## Alloy-scattering mobility of a random SiGe layer

**Lecturer:** In Si$_{1-x}$Ge$_x$ the holes scatter from composition fluctuations between sites. We will find the resulting mobility from these premises.

1. The atoms sit on the sites of a regular lattice with volume $W$ per atom. Each site independently holds Ge with probability $x$ and Si otherwise.
2. Replacing Si by Ge at site $\mathbf R_i$ adds a spin-independent potential $\Delta v(\mathbf r-\mathbf R_i)$, with the same strength at every site.
3. The layer is grown on (001) and compressed in plane. Holes occupy and reach the heavy-hole band alone, with $E=\hbar^2k^2/2m$ and one isotropic mass $m$. The energy $E\ge 0$ is counted from the band edge into the valence band.
4. The range of $\Delta v$ is short compared with $1/|\mathbf k-\mathbf k'|$, and the band-edge Bloch function $u_0$ serves for every relevant $\mathbf k$.
5. Alloy disorder is the sole scatterer, weak enough for Fermi's golden rule. The hole gas is nondegenerate and the uniform electric field is weak.

**Student:** Where is the strain? I see no strain term coming.

**Lecturer:** It enters through premise 3, which singles out one band, and through the values of $m$, $W$ and the potential strength. Nothing else in the derivation depends on it.

### From random sites to a matrix element

**Student:** A crystal full of random atoms has no Bloch states. What scatters what?

**Lecturer:** Let $c_i=1$ for Ge and $c_i=0$ for Si. Split the potential into its average and the remainder. The average is periodic and defines the band. The remainder is

$$
\delta V(\mathbf r)=\sum_i \eta_i\,\Delta v(\mathbf r-\mathbf R_i),\qquad \eta_i=c_i-x .
$$

The states are $\psi_{\mathbf k}=\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_0(\mathbf r)$ in a crystal of volume $\Omega$, where $|u_0|^2$ has cell average 1. Define the site-potential difference $U$ by

$$
UW=\int |u_0(\mathbf r)|^2\,\Delta v(\mathbf r-\mathbf R_i)\,d^3r .
$$

With $\mathbf q=\mathbf k-\mathbf k'$, premise 4 lets us replace $e^{i\mathbf q\cdot\mathbf r}$ by $e^{i\mathbf q\cdot\mathbf R_i}$ within the range of each site potential. Hence

$$
M_{\mathbf k'\mathbf k}=\frac{UW}{\Omega}\sum_i\eta_i e^{i\mathbf q\cdot\mathbf R_i}.
$$

Passing from electron to hole energies reverses the sign of $M$, which drops out of $|M|^2$.

**Student:** You must square a sum over all sites. Why may you ignore the cross terms?

**Lecturer:** We average them. The mean of $\eta_i$ is zero, so independence gives $\langle\eta_i\eta_j\rangle=0$ for $i\ne j$. On one site,

$$
\langle\eta_i^2\rangle=x(1-x)^2+(1-x)x^2=x(1-x).
$$

There are $\Omega/W$ sites, so

$$
\langle|M_{\mathbf k'\mathbf k}|^2\rangle=\frac{U^2W^2}{\Omega^2}\,\frac{\Omega}{W}\,x(1-x)=\frac{x(1-x)WU^2}{\Omega}.
$$

**Student:** The primitive cell of the diamond structure has two atoms. Shouldn't the volume be $2W$?

**Lecturer:** Try it. A cell then has strength $UW(\eta_1+\eta_2)$ at small $q$, whose variance is $2x(1-x)U^2W^2$. The number of cells per volume is $1/(2W)$. The product is again $x(1-x)WU^2$. The factor $W$ is the volume per atom because atoms are the independent units.

### The scattering rate

**Lecturer:** The golden rule, averaged over configurations, gives

$$
\frac1\tau=\frac{2\pi}{\hbar}\sum_{\mathbf k'}\langle|M_{\mathbf k'\mathbf k}|^2\rangle\,\delta(E'-E)
=\frac{2\pi}{\hbar}\,x(1-x)\,W U^2\,g(E),
$$

where $g(E)$ is the density of states per volume for one spin.

**Student:** The heavy-hole edge is doubly degenerate. Why one spin and not two?

**Lecturer:** With $z$ along the growth axis, the two edge states are $(X+iY)\!\uparrow$ and $(X-iY)\!\downarrow$, up to phases and normalisation. Their spins are opposite, so a spin-independent potential has no matrix element between them. A hole scatters within its own partner of the doublet.

For that partner, the number of states per volume below $E$ is $k^3/6\pi^2$ with $k=\sqrt{2mE}/\hbar$. Differentiation gives

$$
g(E)=\frac{m^{3/2}\sqrt E}{\sqrt2\,\pi^2\hbar^3},
\qquad
\tau(E)=\frac{\pi\hbar^4}{\sqrt2\,x(1-x)WU^2m^{3/2}}\,E^{-1/2}.
$$

### From lifetime to mobility

**Student:** This $\tau$ is a lifetime. Mobility needs momentum loss, and small-angle collisions hardly count.

**Lecturer:** Let the Boltzmann equation settle it. Apply a field $F$ along an in-plane direction $s$ and write $f=f_0+f_1$, with $f_0\propto e^{-E/k_BT}$ and $f_1$ linear in $F$. If $P_{\mathbf k'\mathbf k}$ is the averaged rate from $\mathbf k$ to $\mathbf k'$, the collision term is

$$
\sum_{\mathbf k'}P_{\mathbf k'\mathbf k}\,[f(\mathbf k')-f(\mathbf k)],
$$

since $P$ is symmetric. Scattering is elastic, so the $f_0$ parts cancel. Seek $f_1$ odd in $\mathbf k$. Because $P$ has the same value for every final direction, the sum over $f_1(\mathbf k')$ vanishes. What remains is $-f_1(\mathbf k)/\tau$, so the lifetime is also the momentum relaxation time.

To first order in $F$, the steady state for charge $+e$ obeys

$$
eF v_s\frac{\partial f_0}{\partial E}=-\frac{f_1}{\tau}
\quad\Rightarrow\quad
f_1=\frac{eF\tau v_s}{k_BT}\,f_0 ,
$$

which is indeed odd in $\mathbf k$. The mean velocity divided by $F$ is the mobility:

$$
\mu=\frac{e}{k_BT}\,\frac{\sum_{\mathbf k}\tau v_s^2f_0}{\sum_{\mathbf k}f_0}.
$$

The average of $v_s^2$ over directions is $v^2/3=2E/3m$. Since $g\propto\sqrt E$,

$$
\mu=\frac{2e}{3mk_BT}\,
\frac{\int_0^\infty\tau E^{3/2}e^{-E/k_BT}dE}{\int_0^\infty E^{1/2}e^{-E/k_BT}dE}.
$$

Integration by parts gives $\int_0^\infty E^{3/2}e^{-E/k_BT}dE=\tfrac32k_BT\int_0^\infty E^{1/2}e^{-E/k_BT}dE$. Therefore

$$
\mu=\frac{e\bar\tau}{m},\qquad
\bar\tau=\frac{\int_0^\infty\tau E^{3/2}e^{-E/k_BT}dE}{\int_0^\infty E^{3/2}e^{-E/k_BT}dE}.
$$

**Student:** Why not simply insert $E=k_BT$ in $\tau$?

**Lecturer:** That would miss a numerical factor. With $\tau\propto E^{-1/2}$, the upper integral contains $\int_0^\infty Ee^{-E/k_BT}dE=(k_BT)^2$. The lower one is $\Gamma(5/2)(k_BT)^{5/2}=\tfrac34\sqrt\pi\,(k_BT)^{5/2}$. Thus

$$
\bar\tau=\frac{4}{3\sqrt\pi}\,\tau(k_BT).
$$

Inserting $\tau(k_BT)$ gives the result:

$$
\boxed{\;\mu=\frac{2\sqrt{2\pi}}{3}\,
\frac{e\hbar^4}{x(1-x)\,W U^2\,m^{5/2}\,(k_BT)^{1/2}}\;}
$$

**Student:** So where does the power $m^{-5/2}$ come from?

**Lecturer:** The density of final states supplies $m^{-3/2}$ through $\tau$, and acceleration by the field supplies $m^{-1}$. The factor $T^{-1/2}$ arises because faster holes find more final states. At fixed $W$, $U$ and $m$, the mobility varies with composition as $1/[x(1-x)]$.

### Heavy holes in a compressed layer

**Student:** Give me a number for $x=$ 0.2 at 200 K.

**Lecturer:** For this model layer take an assumed mass $m=$ 0.3 $m_e$, an assumed site-potential difference $U=$ 0.5 eV, and an assumed volume per atom $W=$ 0.02 nm³. The steps are:

| Quantity | Value |
|---|---|
| $x(1-x)$ | 0.160 |
| $k_BT$ | 17.2 meV |
| $g(k_BT)$, one spin | 7.35 × 10¹⁹ eV⁻¹ cm⁻³ |
| $\tau(k_BT)$ | 1.78 ps |
| $\bar\tau$ | 1.34 ps |
| $\mu=e\bar\tau/m$ | 7860 cm² V⁻¹ s⁻¹ |

**Student:** Do your premises survive those numbers?

**Lecturer:** Two of them can be tested at $E=k_BT$. For weak scattering, compare the level broadening with the energy: $\hbar/[\tau(k_BT)\,k_BT]=$ 0.0214. For short range, let $\Delta v$ extend over $W^{1/3}$, a further assumption of the model. The largest momentum transfer is $2k$, and $2kW^{1/3}=$ 0.200. Both ratios are below one quarter.

The alloy-limited heavy-hole mobility of this model layer is therefore 7860 cm² V⁻¹ s⁻¹. Since $\mu\propto U^{-2}$, doubling the assumed $U$ would reduce it to one quarter, 1960 cm² V⁻¹ s⁻¹.

The assumed $U=$ 0.5 eV is compared here with its double, 1.0 eV, by plotting $\mu$ against $x$ at 200 K, with $m=$ 0.3 $m_e$ and $W=$ 0.02 nm³ held fixed. On the logarithmic scale the two curves stay the same distance apart, a factor of four at every composition. Both are lowest at $x=1/2$ and rise towards either pure element, where the alloy disorder disappears.

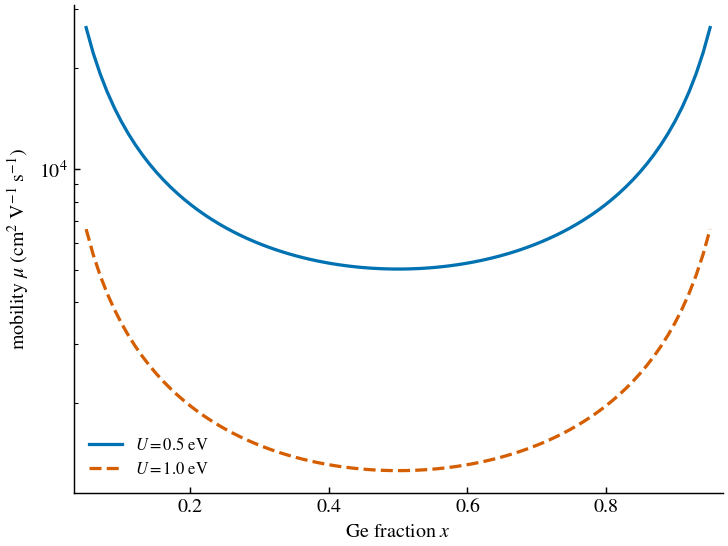

